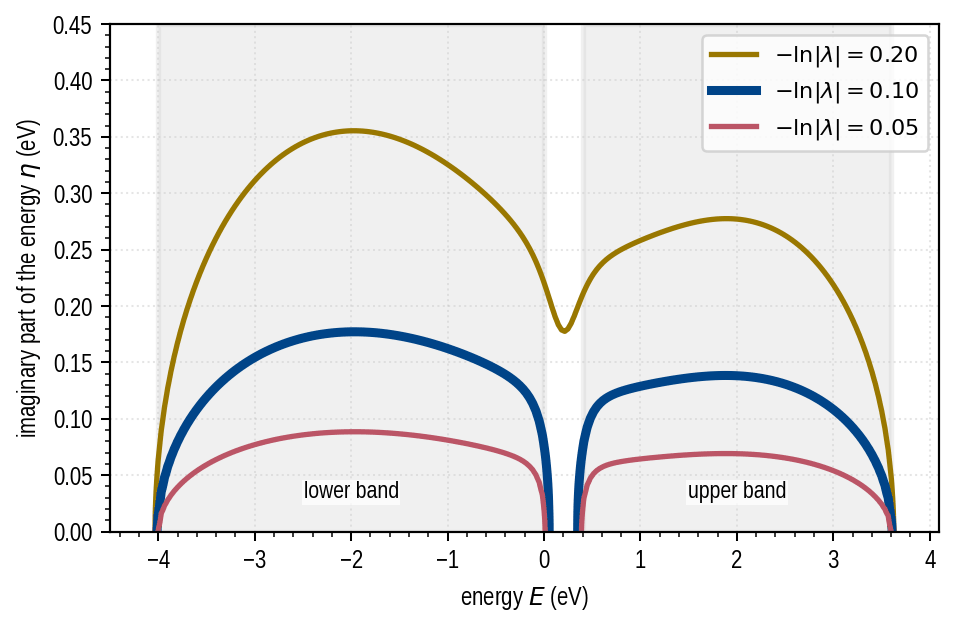

The system is a model chain with one s and one p orbital per layer, layers 3.0 Å apart, and round tight-binding parameters. From layer to layer, an outgoing wave is multiplied by $\lambda$; each curve joins complex energies $E+i\eta$ at which the slower-decaying wave has the same $|\lambda|$. Grey marks the bands at real energy.

**1. Follow the vertical line at $E=-2$ eV. What does the spacing of the three curves say?**

Each doubling of the label doubles the height, so decay per layer is proportional to $\eta$. An imaginary energy acts like uniform absorption: the amplitude falls as $e^{-\eta t/\hbar}$ while the wave travels. Crossing one layer of thickness $a$ at speed $v$ takes $t=a/v$, hence

$$-\ln|\lambda|=\frac{\eta a}{\hbar v}.$$

At fixed $\eta$, slower waves lose more per layer.

**2. How fast is the fastest wave in the lower band?**

The formula holds where the three heights keep the ratio 1:2:4. They do so around the tops of both humps, and there the height of a curve measures the speed. Near the band edges the ratio fails: the speed drops to zero at the edge, but the curves do not. Take the blue curve's highest point, divide its $\eta$ by 0.10 and multiply by 3.0 Å. This gives $\hbar v\approx5.3$ eV Å, or about $8\times10^5$ m/s. The same curve's lower hump on the right shows that the upper band's top speed is smaller.

**3. In the white strip between the bands, how far does a wave penetrate at real energy?**

Here the wave decays even at $\eta=0$. Where a curve lands on the horizontal axis, this natural decay equals its label. Blue lands twice inside the strip, so decay between those points exceeds 0.10 per layer. Olive never lands there, so decay stays below 0.20. At mid-gap, the distance over which the amplitude falls by a factor $e$ therefore lies between $3.0/0.20=15$ Å and $3.0/0.10=30$ Å.

**4. Can the olive curve's dip narrow that range?**

Yes. Near a small gap, two coupled bands give, to good approximation,

$$(z-E_c)^2=\Delta^2-s^2q^2,$$

where $z=E+i\eta$, $E_c$ is the gap centre, $\Delta$ half its width, $s$ a constant and $q$ the decay per layer. Directly above the centre, $z-E_c=i\eta$, so

$$q\propto\sqrt{\Delta^2+\eta^2}.$$

The strip gives $\Delta=0.2$ eV. Call the height of the olive minimum $\eta_d$; there $q=0.20$. Going straight down to the axis removes $\eta_d$ from the root:

$$q_0=0.20\,\frac{\Delta}{\sqrt{\Delta^2+\eta_d^2}}.$$

With $\eta_d$ read from the figure, $q_0\approx0.15$, and the penetration length is about 20 Å, or nearly seven layers. A curve drawn entirely off the real axis in the gap has supplied the decay on it.